# Matching the Varshni and Bose-Einstein gap laws at high temperature

Two laws describe how a band gap shrinks on heating. The Bose-Einstein law has parameters $E_0$, $a_B$ and $\Theta$; the Varshni law has $E_0$, $\alpha$ and $\beta$. This guide finds the $\alpha$ and $\beta$ that give both laws the same straight-line asymptote, then compares the matched laws at finite temperature. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

$T$ is the absolute temperature. The composition and strain of the semiconductor are fixed, and all parameters are independent of $T$.

**Premise 1.** The gap is lowered in proportion to $1+2n$, where $n$ is the Bose-Einstein occupation of one effective phonon mode of energy $k_B\Theta$:

$$E_{BE}(T)=E_b-a_B\,(1+2n),\qquad n=\frac{1}{e^{\Theta/T}-1},$$

with $a_B>0$ an energy and $\Theta>0$ a temperature. As $T\to0$, $n\to0$, so the gap tends to $E_0=E_b-a_B$. In terms of $E_0$,

$$E_{BE}(T)=E_0-\frac{2a_B}{e^{\Theta/T}-1}.$$

**Premise 2.** The Varshni law has the same zero-temperature gap:

$$E_V(T)=E_0-\frac{\alpha T^2}{T+\beta},\qquad \alpha>0,\ \beta>0.$$

**Convention.** A line is the asymptote of a law if the difference between law and line tends to zero as $T\to\infty$. Both the slope and the intercept must therefore agree.

## 2. The Bose-Einstein law at high temperature

Set $u=\Theta/T$, so that high temperature means small $u$.

> **Predict.** The leading term of $1/(e^u-1)$ is $1/u$. Does the next term vanish as $u\to0$, or does it leave a constant?

Expand the exponential and factor out $u$:

$$e^u-1=u\left(1+\frac u2+\frac{u^2}{6}+O(u^3)\right).$$

Now use $1/(1+z)=1-z+z^2+O(z^3)$ with $z=u/2+u^2/6+O(u^3)$. The coefficient of $u^2$ is $-1/6+1/4=1/12$, so

$$\frac{1}{e^u-1}=\frac1u-\frac12+\frac{u}{12}+O(u^2).$$

A constant, $-1/2$, survives. Multiplying by $-2a_B$ and restoring $u=\Theta/T$ gives

$$E_{BE}(T)=E_0+a_B-\frac{2a_B}{\Theta}T-\frac{a_B\Theta}{6T}+O(T^{-2}).$$

The last two terms vanish as $T\to\infty$. The asymptote is therefore

$$L(T)=E_0+a_B-\frac{2a_B}{\Theta}T.$$

Its intercept at $T=0$ is $E_0+a_B=E_b$, the gap without the phonon term, and not the zero-temperature gap $E_0$.

## 3. The Varshni law at high temperature

> **Predict.** For large $T$, $T^2/(T+\beta)$ grows like $T$. What constant accompanies that growth?

Since $T^2=(T+\beta)(T-\beta)+\beta^2$, division by $T+\beta$ gives

$$\frac{T^2}{T+\beta}=T-\beta+\frac{\beta^2}{T+\beta}.$$

The constant is $-\beta$. Substitution into the Varshni law yields

$$E_V(T)=E_0+\alpha\beta-\alpha T-\frac{\alpha\beta^2}{T+\beta}.$$

This is an identity for every $T\ge0$. Its last term vanishes as $T\to\infty$, so the Varshni asymptote is $E_0+\alpha\beta-\alpha T$.

## 4. Matching the two lines

> **Predict.** There are two unknowns, $\alpha$ and $\beta$. Which feature of the line fixes each one?

Subtract the two asymptotic forms:

$$E_{BE}(T)-E_V(T)=\left(\alpha-\frac{2a_B}{\Theta}\right)T+(a_B-\alpha\beta)+O(T^{-1}).$$

If this difference tends to zero, so does the difference divided by $T$, which forces the first bracket to vanish. What remains then tends to $a_B-\alpha\beta$, which must vanish too. Hence

$$\alpha=\frac{2a_B}{\Theta},\qquad \beta=\frac{a_B}{\alpha}=\frac{\Theta}{2}.$$

Conversely, these values make both brackets zero. They are thus necessary and sufficient for a common asymptote when the two laws share $E_0$. The matched Varshni law is

$$E_V(T)=E_0-\frac{4a_BT^2}{\Theta(2T+\Theta)}.$$

## 5. How the matched laws approach each other

> **Predict.** The two laws now share a line. Do they also share the $1/T$ correction to it?

The Bose-Einstein correction is $-a_B\Theta/(6T)$. For the Varshni law, $\alpha\beta^2=a_B\Theta/2$, so its correction is $-a_B\Theta/(2T)$ to the same order. Their difference is

$$E_{BE}(T)-E_V(T)=\frac{a_B\Theta}{3T}+O(T^{-2}).$$

The corrections differ, and the gap values converge as $1/T$.

The sign of the difference can be settled at every positive temperature. In terms of $u$, the reductions below $E_0$ are

$$E_0-E_{BE}=\frac{2a_B}{e^u-1},\qquad E_0-E_V=\frac{4a_B}{u(u+2)}.$$

All terms of the exponential series are positive for $u>0$, so

$$e^u-1>u+\frac{u^2}{2}=\frac{u(u+2)}{2}.$$

Taking reciprocals reverses the inequality, and multiplying by $2a_B$ gives $E_0-E_{BE}<E_0-E_V$. Hence $E_V(T)<E_{BE}(T)$ for every $T>0$.

The common line lies above both laws. To see this, write

$$\frac{1}{e^u-1}+\frac12=\frac12\coth\frac u2>\frac1u,$$

where the inequality follows from $\tanh z<z$ for $z>0$. Multiplying by $2a_B$ and rearranging gives $E_{BE}(T)<L(T)$. Altogether,

$$E_V(T)<E_{BE}(T)<L(T)\qquad (T>0).$$

## 6. The low-temperature difference

> **Predict.** Both laws start from $E_0$. Which one leaves it faster on heating from $T=0$?

For $T\ll\Theta$, the Varshni denominator $T+\beta$ tends to $\beta=\Theta/2$. The reduction is then quadratic:

$$E_0-E_V(T)\sim\frac{\alpha}{\beta}T^2=\frac{4a_B}{\Theta^2}T^2.$$

In the Bose-Einstein law, $e^{\Theta/T}$ dominates the $1$ in the denominator, so

$$E_0-E_{BE}(T)\sim2a_Be^{-\Theta/T}.$$

Here $\sim$ means that the ratio of the two sides tends to one as $T\to0$. The ratio of the two reductions is

$$\frac{E_0-E_{BE}}{E_0-E_V}=\frac{u(u+2)}{2(e^u-1)}.$$

As $T\to0$, $u\to\infty$. Since $e^u-1>u^3/6$, this ratio is smaller than $3(u+2)/u^2$, which tends to zero. The Varshni law leaves $E_0$ faster: matching the high-temperature lines does not match the low-temperature behaviour.

## 7. Illustration: an AlGaN barrier in a hot power transistor

Consider a model Al$_y$Ga$_{1-y}$N barrier with $y=$ 0.3. Its assumed parameters are $E_0=$ 4.0 eV, $a_B=$ 120 meV and $\Theta=$ 400 K. The results below belong to this model.

The matching conditions give

- $\alpha=2a_B/\Theta=$ 0.600 meV/K,
- $\beta=\Theta/2=$ 200 K.

> **Predict.** At a barrier temperature of 600 K, which law gives the smaller gap?

By the ordering in section 5, it is the Varshni law. The table evaluates both laws at this temperature and at a cold reference temperature of 40 K.

| Quantity | Hot barrier | Cold reference |
|---|---:|---:|
| Bose-Einstein reduction $E_0-E_{BE}$ (meV) | 253 | 0.0109 |
| Varshni reduction $E_0-E_V$ (meV) | 270 | 4 |
| Difference $E_{BE}-E_V$ (meV) | 16.8 | 3.99 |

In the hot barrier the gaps are $E_{BE}=$ 3.747 eV and $E_V=$ 3.730 eV, while the common asymptote gives $L=$ 3.760 eV. The three values follow the order $E_V<E_{BE}<L$.

The band gap is plotted against temperature for the two matched laws, together with their common asymptote $L$, at fixed $E_0=$ 4.0 eV, $a_B=$ 120 meV and $\Theta=$ 400 K. The Varshni curve leaves $E_0$ first on heating, while the Bose-Einstein curve stays flat for longer. At high temperature both approach the line from below, with the Bose-Einstein curve closer to it.

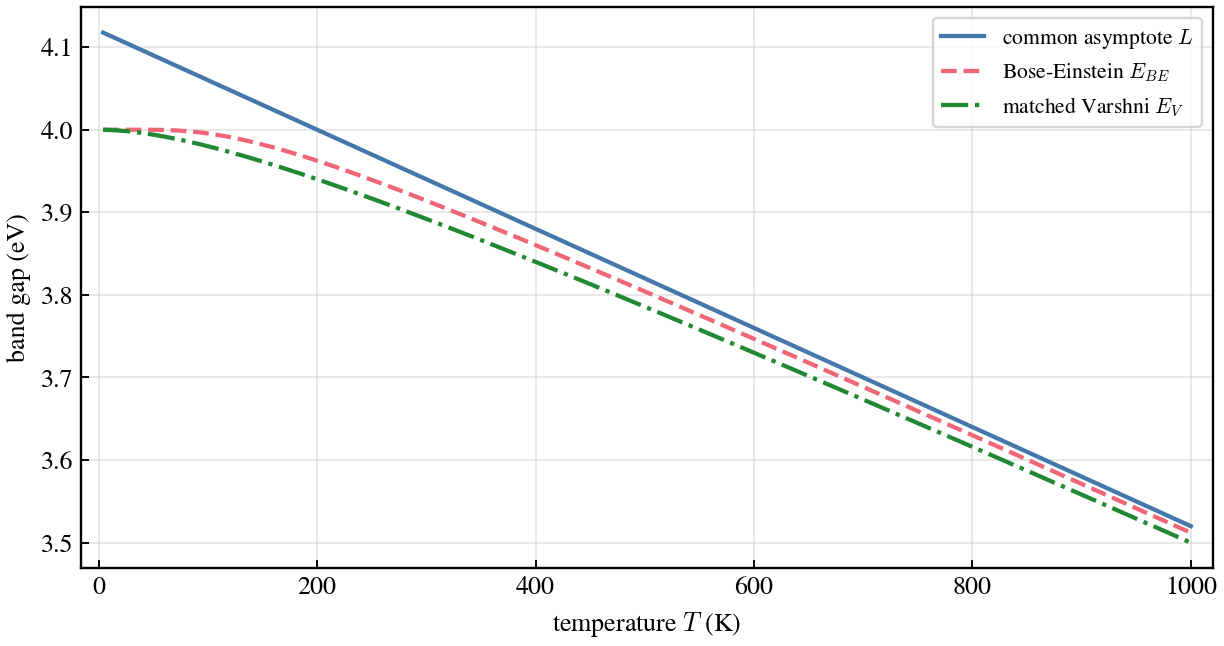

The difference between the laws is 6.62 percent of the Bose-Einstein reduction in the hot barrier. At the cold reference temperature, the Bose-Einstein reduction is less than one hundredth of the Varshni reduction, as the exponential and quadratic laws require.